\section*{A wrong attempt}

\textbf{Lecturer:} The attempt that follows gives a wrong transition time and a wrong probability for a fast sweep. State the model first.

\textbf{Student:} I model an NV centre in diamond as two spin levels without decoherence, driven by a microwave pulse of constant amplitude and linear chirp. In the frame rotating with the drive, with the rotating-wave approximation as a premise,
\begin{equation}
H(t)=\begin{pmatrix}\alpha t/2 & a\\ a & -\alpha t/2\end{pmatrix},\qquad a>0,\quad \alpha>0 .
\label{eq:H}
\end{equation}
The basis states $|1\rangle$ and $|2\rangle$ are the diabatic states, and the sweep runs from $t=-\infty$ to $+\infty$. The spin starts in $|2\rangle$, and $P(t)$ is the population of $|1\rangle$. The sweep is fast: $\delta=a^2/(\hbar\alpha)\ll1$.

The eigenstates are strongly mixed while the detuning $|\alpha t|$ is at most of order $a$. So I confine the transition to a window centred on $t=0$, of length
\begin{equation}
\tau_{\mathrm w}=\frac{a}{\alpha}\qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}
In it the spin is resonant and gains amplitude at the rate $a/\hbar$, so the final probability is
\begin{equation}
P_{\mathrm w}=\left(\frac{a\tau_{\mathrm w}}{\hbar}\right)^2=\delta^2\qquad\text{(wrong)}.
\label{eq:Pw}
\end{equation}

\section*{The symptom}

\textbf{Lecturer:} For the Hamiltonian \eqref{eq:H} and an infinite sweep, the Landau--Zener formula gives
\begin{equation}
P_{\mathrm{LZ}}=1-e^{-2\pi\delta}=2\pi\delta+O(\delta^2).
\label{eq:LZ}
\end{equation}
At leading order, doubling $a$ multiplies this by four. It multiplies your result by sixteen.

\textbf{Student:} Then my probability is off, but my time could still be right.

\textbf{Lecturer:} Write the state as $b_1e^{-i\alpha t^2/(4\hbar)}|1\rangle+b_2e^{i\alpha t^2/(4\hbar)}|2\rangle$, so that $P=|b_1|^2$. The Schr\"odinger equation gives
\begin{equation}
\dot b_1=-\frac{ia}{\hbar}\,e^{i\alpha t^2/(2\hbar)}\,b_2 .
\label{eq:b}
\end{equation}
Since $|b_2|\le1$, the amplitude $b_1$ changes by at most $a\tau_{\mathrm w}/\hbar=\delta$ inside your window. Its modulus has to reach $\sqrt{2\pi\delta}$, which is far larger when $\delta\ll1$. Most of it must build up outside the window.

\section*{The faulty line}

\textbf{Student:} But $a/\alpha$ comes straight from the eigenvectors. How can it be wrong?

\textbf{Lecturer:} Equation \eqref{eq:slip} is the faulty line, because it presumes that the spin follows an eigenvector. Define the jump time as $P(\infty)/P'(0)$, the time needed to accumulate the final probability at the slope found at the crossing. A spin following the upper eigenstate has
\begin{equation}
P_{\mathrm{ad}}(t)=\frac12\left(1+\frac{\alpha t}{\sqrt{\alpha^2t^2+4a^2}}\right),\qquad
\tau_{\mathrm{ad}}=\frac{4a}{\alpha}.
\end{equation}
Adiabatic following requires this time to be long compared with $\hbar/(2a)$, where $2a$ is the minimum gap. The ratio of the two times is $8\delta$, so $a/\alpha$ belongs to the slow sweep, $\delta\gg1$.

In a fast sweep, the transfer is cut off by the turning of the phase $\alpha t^2/(2\hbar)$ in \eqref{eq:b}. At your window's edges, $t=\pm\tau_{\mathrm w}/2$, that phase is just $\delta/8$. You discarded contributions that still add in phase.

\section*{The mended derivation}

\textbf{Lecturer:} To first order in $a$, set $b_2=1$ in \eqref{eq:b}:
\begin{equation}
b_1(t)=-\frac{ia}{\hbar}\int_{-\infty}^{t}e^{i\alpha s^2/(2\hbar)}\,ds .
\end{equation}
Substitute $x=s\sqrt{\alpha/(2\hbar)}$ and use the Fresnel integrals $\int_0^\infty\cos x^2\,dx=\int_0^\infty\sin x^2\,dx=\sqrt{\pi/8}$. The integrand is even, so each half of the time axis contributes
\begin{equation}
J=\int_0^\infty e^{i\alpha s^2/(2\hbar)}\,ds=\frac{1+i}{2}\sqrt{\frac{\pi\hbar}{\alpha}} .
\end{equation}
Hence
\begin{equation}
P(\infty)=\frac{a^2}{\hbar^2}\,|2J|^2=\frac{2\pi a^2}{\hbar\alpha}=2\pi\delta ,
\label{eq:Pinf}
\end{equation}
which is the leading term of \eqref{eq:LZ}.

\textbf{Student:} By that symmetry, half the population should have moved at $t=0$.

\textbf{Lecturer:} Half the amplitude has. With $b_1(0)=-iaJ/\hbar$, squaring gives $P(0)=\pi\delta/2=P(\infty)/4$. With $\dot b_1(0)=-ia/\hbar$, the slope is
\begin{equation}
P'(0)=2\,\mathrm{Re}\bigl[b_1^*(0)\,\dot b_1(0)\bigr]
=\frac{2a^2}{\hbar^2}\,\mathrm{Re}\,J
=\frac{a^2}{\hbar^2}\sqrt{\frac{\pi\hbar}{\alpha}} .
\end{equation}
The jump time, at leading order in $\delta$, is therefore
\begin{equation}
\tau_{\mathrm J}=\frac{P(\infty)}{P'(0)}=2\sqrt{\frac{\pi\hbar}{\alpha}} .
\label{eq:tau}
\end{equation}

\textbf{Student:} The coupling has dropped out. Shouldn't a weaker drive change the duration?

\textbf{Lecturer:} Height and slope both scale as $a^2$, so their ratio is fixed by the chirp. At $t=\pm\tau_{\mathrm J}/2$ the phase equals $\pi/2$, whatever $a$ is.

\section*{The size of the error}

\textbf{Student:} How much does that matter for a weak pulse?

\textbf{Lecturer:} Take an assumed resonant Rabi frequency $f_{\mathrm R}$ of 100 kHz and an assumed chirp rate $r$ of 10 kHz/ns, both in ordinary frequency; the numbers that follow belong to this model. Then $a=hf_{\mathrm R}/2$ and $\alpha=hr$, so $\delta=\pi f_{\mathrm R}^2/(2r)$ is 0.00157, a fast sweep.

Your time, $f_{\mathrm R}/(2r)$, is 5 ns. Equation \eqref{eq:tau} gives $\sqrt{2/r}$, or 447 ns. Your probability \eqref{eq:Pw} is 2.47 parts per million. Equation \eqref{eq:Pinf} gives 0.987\%, against 0.982\% from the full formula \eqref{eq:LZ}. The error factors are
\begin{equation}
\frac{\tau_{\mathrm J}}{\tau_{\mathrm w}}=2\sqrt{\frac{\pi}{\delta}},\qquad
\frac{P(\infty)}{P_{\mathrm w}}=\frac{2\pi}{\delta}.
\end{equation}
Your time is too short by a factor of 89.4, and your probability too small by a factor of 4000.

\textbf{Student:} Would keeping the 4 in $\tau_{\mathrm{ad}}$ rescue it?

\textbf{Lecturer:} That time is still too short by a factor of 22.4. No constant prefactor repairs it, because both error factors grow without bound as $\delta\to0$.

The plot below shows $P(t)$ from the first-order amplitude for $f_{\mathrm R}$ of 100 kHz and $r$ of 10 kHz/ns: it passes through $P(\infty)/4$ at the crossing, overshoots, and oscillates about its final value. The straight ramp has the slope $P'(0)$ and takes the jump time, 447 ns, to climb from zero to $P(\infty)$. Your window of 5 ns is the sliver between the two almost coincident vertical lines, and the population hardly changes inside it.

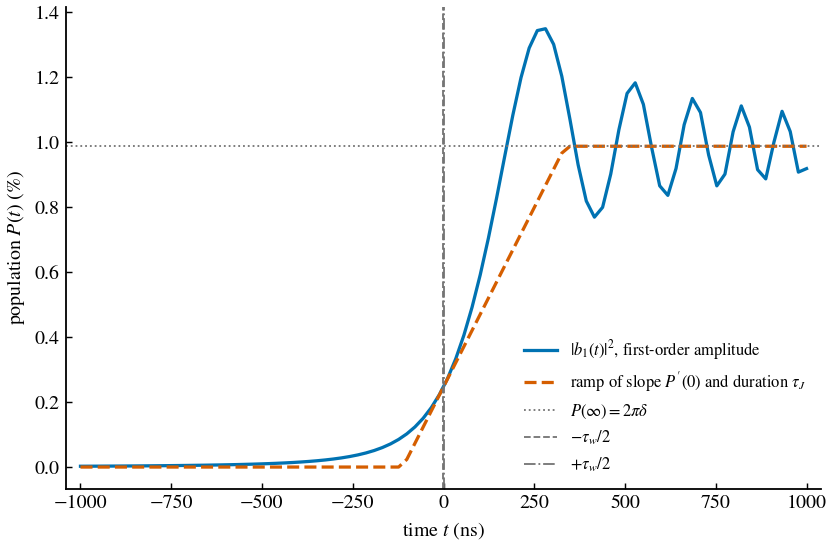

